# Which beam splitter maximizes the time-integral-square duration of a one-loop pulse stretcher?

## Question

A KrF laser for lithography feeds a pulse stretcher with one delay loop. The beam splitter reflects 50 percent of the power directly to the output and transmits the rest into the loop. Each time the light comes round, part of it leaves along the output beam and the rest makes another trip. The loop is long enough that successive replicas do not overlap.

I want the largest time-integral-square (TIS) duration at the output. By what factor does the loop lengthen it, and which reflectivity is best? My first guess was to make the first two replicas equally strong. Is that the same condition?

## Answer

For a lossless loop with direct reflectivity $R$, the TIS duration is multiplied by

$$
F(R)=\frac{1+R}{1-3R+4R^2}.
$$

The maximum lies at $R_*=\sqrt2-1$, about 0.414, where $F=(11+8\sqrt2)/7$, about 3.19. Your splitter gives 3. Making the first two replicas equal is a different condition: it minimizes the peak power. The derivation follows.

### 1. Premises and conventions

Let $P(t)$ be the power of the laser pulse, integrated over the beam cross-section. It vanishes outside $0\le t\le\tau_0$, so $\tau_0$ is the full base width of the pulse. The premises are:

1. The splitter and the loop are lossless. With power transmittance $T$, this means $R+T=1$.
2. The splitter coefficients are constant over the spectrum of the pulse, and the loop leaves the temporal shape unchanged.
3. The returning beam meets the back of the splitter with the same polarization and angle of incidence as the laser beam on the front. Its transmitted part follows the output beam, and its reflected part follows the original path into the loop.
4. One round trip takes a time $\tau>\tau_0$.
5. The loop is empty when the pulse arrives, and all output replicas are collected.

The TIS duration of a pulse is defined as

$$
\tau_{\rm TIS}=\frac{\left(\int P\,dt\right)^2}{\int P^2\,dt}.
$$

Multiplying $P$ by a constant leaves this quantity unchanged. For a rectangular pulse of height $P_0$ and width $w$ it equals $(P_0w)^2/(P_0^2w)=w$, so it is a duration in the ordinary sense.

### 2. The splitter has the same reflectivity from both sides

The splitter has two input ports, the laser beam and the returning loop beam. It also has two output ports, the stretcher output and the path into the loop. Normalize the field amplitudes so that their squared moduli are powers. Then

$$
\begin{pmatrix}a_{\rm out}\\a_{\rm loop}\end{pmatrix}
=
\begin{pmatrix}r&t'\\t&r'\end{pmatrix}
\begin{pmatrix}a_{\rm laser}\\a_{\rm return}\end{pmatrix}.
$$

Because no power is lost for any pair of inputs, the matrix is unitary. Its columns and rows therefore have unit norm:

- The first column gives $|r|^2+|t|^2=1$.
- The first row gives $|r|^2+|t'|^2=1$, hence $|t'|^2=|t|^2=T$.
- The second row gives $|t|^2+|r'|^2=1$, hence $|r'|^2=|r|^2=R$.

The returning beam is thus also divided in the ratio $R:T$. Its transmitted fraction $T$ goes to the output, and its reflected fraction $R$ stays in the loop.

Interference does not alter this division. The laser pulse occupies the splitter during $[0,\tau_0]$. The light returning from trip $k$ occupies it during $[k\tau,k\tau+\tau_0]$. Since $\tau>\tau_0$, these intervals are disjoint, and the two input ports are never illuminated together. Powers can therefore be followed without reference to optical phase.

### 3. Energies of the replicas

Let $w_k$ be the fraction of the pulse energy that leaves in replica $k$, with $k=0$ for the direct reflection.

The direct reflection carries

$$
w_0=R.
$$

The fraction $1-R$ enters the loop. On its first return, the fraction $1-R$ of that light is transmitted to the output:

$$
w_1=(1-R)^2.
$$

The remaining light, $R(1-R)$, makes a second trip. Each further trip begins with one more reflection and hence one more factor $R$. Therefore

$$
w_k=(1-R)^2R^{k-1},\qquad k\ge1.
$$

For $0\le R<1$, the geometric series confirms that all the energy leaves:

$$
\sum_{k=0}^{\infty}w_k
=R+\frac{(1-R)^2}{1-R}
=R+(1-R)=1.
$$

For $R=0$, the factor $R^{k-1}$ at $k=1$ is understood as 1. The whole pulse then makes one trip and leaves. For $R=1$, no light enters the loop, so $w_0=1$ and the other fractions vanish.

### 4. TIS duration of the replica train

Setting the output time origin at the start of the direct reflection gives

$$
P_{\rm out}(t)=\sum_{k=0}^{\infty}w_kP(t-k\tau).
$$

Write

$$
E=\int P\,dt,\qquad Q=\int P^2\,dt.
$$

A time shift changes neither integral. The output energy is consequently

$$
\int P_{\rm out}\,dt=E\sum_k w_k=E.
$$

The square of the output power contains products of different replicas:

$$
P_{\rm out}^2
=\sum_k w_k^2P(t-k\tau)^2
+\sum_{j\ne k}w_jw_kP(t-j\tau)P(t-k\tau).
$$

In every term of the second sum, at least one factor is zero, because replicas with different indexes occupy disjoint intervals. Integration leaves

$$
\int P_{\rm out}^2\,dt=Q\sum_{k=0}^{\infty}w_k^2.
$$

The output TIS duration is then

$$
\tau_{\rm TIS,out}
=\frac{E^2}{Q\sum_kw_k^2}
=\frac{\tau_{\rm TIS,in}}{\sum_kw_k^2}.
$$

The lengthening factor is therefore

$$
F=\frac{1}{\sum_kw_k^2}.
$$

It depends on neither the pulse shape nor the precise delay, provided the premises hold. It also has a direct reading: $N$ equal replicas would have $w_k=1/N$, so their squared fractions would sum to $1/N$ and give $F=N$. Thus $F$ is the number of equal, nonoverlapping replicas that would produce the same lengthening.

### 5. Closed form

For $0\le R<1$, the squared fractions form another geometric series, now with ratio $R^2$:

$$
\begin{aligned}
\frac1F
&=R^2+(1-R)^4\sum_{k=1}^{\infty}R^{2k-2}\\
&=R^2+\frac{(1-R)^4}{1-R^2}\\
&=R^2+\frac{(1-R)^3}{1+R}.
\end{aligned}
$$

The last step uses $1-R^2=(1-R)(1+R)$. Over the common denominator, the numerator is

$$
\begin{aligned}
R^2(1+R)+(1-R)^3
&=R^2+R^3+1-3R+3R^2-R^3\\
&=1-3R+4R^2.
\end{aligned}
$$

The cubic terms cancel, leaving

$$
F(R)=\frac{1+R}{1-3R+4R^2}.
$$

At $R=1$ this expression gives $2/2=1$, in agreement with the direct reflection alone. At $R=0$ it also gives 1, since the loop merely delays the pulse. Between these ends,

$$
1-\frac1F
=\frac{(1+R)-(1-3R+4R^2)}{1+R}
=\frac{4R(1-R)}{1+R}>0,
$$

so every partially reflecting splitter lengthens the TIS duration.

### 6. The optimum reflectivity

Maximizing $F$ is equivalent to minimizing the positive quantity $1/F$. Set $u=1+R$, so that $1\le u\le2$. Substituting $R=u-1$ gives

$$
1-3R+4R^2
=1-3(u-1)+4(u-1)^2
=4u^2-11u+8,
$$

and division by $u$ yields

$$
\frac1F=4u-11+\frac8u.
$$

The two terms that vary can be written as a square plus a constant:

$$
4u+\frac8u
=\frac{4(u-\sqrt2)^2}{u}+8\sqrt2.
$$

Expanding the square reproduces the left side, because $4(u^2-2\sqrt2\,u+2)/u=4u-8\sqrt2+8/u$. Hence

$$
\frac1F
=8\sqrt2-11+\frac{4(u-\sqrt2)^2}{u}.
$$

The last term is nonnegative and vanishes at $u=\sqrt2$ alone. This point lies between 1 and 2, so it is the unique global optimum in the permitted range:

$$
R_*=\sqrt2-1.
$$

The corresponding maximum is

$$
F_{\max}
=\frac1{8\sqrt2-11}
=\frac{8\sqrt2+11}{128-121}
=\frac{11+8\sqrt2}{7}.
$$

### 7. The cost of another reflectivity

The completed square also gives the loss of TIS duration away from the optimum. Returning to $R$,

$$
\frac1F-\frac1{F_{\max}}
=\frac{4(R-R_*)^2}{1+R}.
$$

Multiplication by $F$ gives the relative shortfall:

$$
1-\frac{F}{F_{\max}}
=\frac{4(R-R_*)^2}{1-3R+4R^2}.
$$

The numerator is quadratic in the deviation, so there is no first-order loss at $R_*$.

Two different reflectivities can give the same lengthening. If $u_1\ne u_2$ and their values of $1/F$ agree, then

$$
4(u_1-u_2)=8\left(\frac1{u_2}-\frac1{u_1}\right)
=\frac{8(u_1-u_2)}{u_1u_2}.
$$

Dividing by $u_1-u_2$ gives $u_1u_2=2$, or

$$
(1+R_1)(1+R_2)=2.
$$

A splitter with $R=1/2$ is therefore paired with one of $R=1/3$. The optimum is the reflectivity paired with itself, $(1+R_*)^2=2$.

### 8. Why equal first replicas are a different target

Let $\hat P$ be the peak power of the laser pulse. Since the replicas do not overlap, the output peak is $\hat P$ times the largest $w_k$. The replicas after $k=1$ cannot exceed $w_1$, because each is multiplied by a further factor $R\le1$. Thus

$$
\frac{\hat P_{\rm out}}{\hat P}
=\max\!\left[R,(1-R)^2\right].
$$

As $R$ rises from 0 to 1, the first entry increases and the second decreases. Their maximum is smallest where they are equal:

$$
R=(1-R)^2
\quad\Longrightarrow\quad
R^2-3R+1=0.
$$

The root in the permitted range is

$$
R_{\rm p}=\frac{3-\sqrt5}{2},
$$

about 0.382. This is the condition in your first guess. It gives a TIS factor of 3.16, below the maximum of 3.19. The difference arises because peak power depends on the largest replica, whereas the TIS duration depends on the squared energies of all replicas.

The two optima lie close together but do not coincide: the TIS factor $F$ has a smooth maximum at $R_*$, whereas the peak-power reduction $\hat P/\hat P_{\rm out}$ has a sharp one at $R_{\rm p}$. Both factors are plotted against the direct reflectivity $R$ for a lossless loop whose replicas do not overlap.

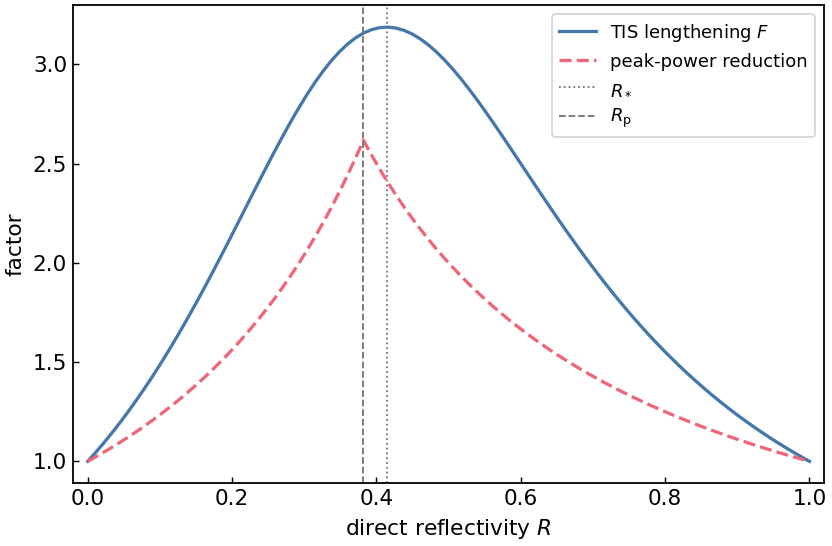

### 9. Illustration: a KrF loop with your splitter

Take a model KrF pulse of the form

$$
P(t)=\hat P\sin^2\!\left(\frac{\pi t}{\tau_0}\right),\qquad 0\le t\le\tau_0,
$$

with an assumed base width of 30 ns. The loop has an assumed optical path length $L$ of 12 m. Its delay $\tau=L/c$ is 40.0 ns, which exceeds the base width, so the replicas do not overlap.

For this shape, $\int P\,dt=\hat P\tau_0/2$ and $\int P^2\,dt=3\hat P^2\tau_0/8$. The input TIS duration is therefore

$$
\tau_{\rm TIS,in}
=\frac{(\hat P\tau_0/2)^2}{3\hat P^2\tau_0/8}
=\frac{2\tau_0}{3},
$$

or 20 ns.

The energy fractions from Section 3 are:

| Replica | Fraction with your splitter | Fraction at the TIS optimum |
|---|---:|---:|
| $k=0$ | 0.500 | 0.414 |
| $k=1$ | 0.250 | 0.343 |
| $k=2$ | 0.125 | 0.142 |
| $k=3$ | 0.0625 | 0.0589 |

For your splitter, $R=1/2$, and the closed form becomes

$$
F\!\left(\tfrac12\right)
=\frac{1+\frac12}{1-\frac32+1}.
$$

This equals 3, so the output TIS duration is 60 ns. The optimum splitter would give 63.8 ns with the same pulse and loop. In this model, your 50 percent splitter therefore falls short of the maximum TIS duration by 5.89 percent.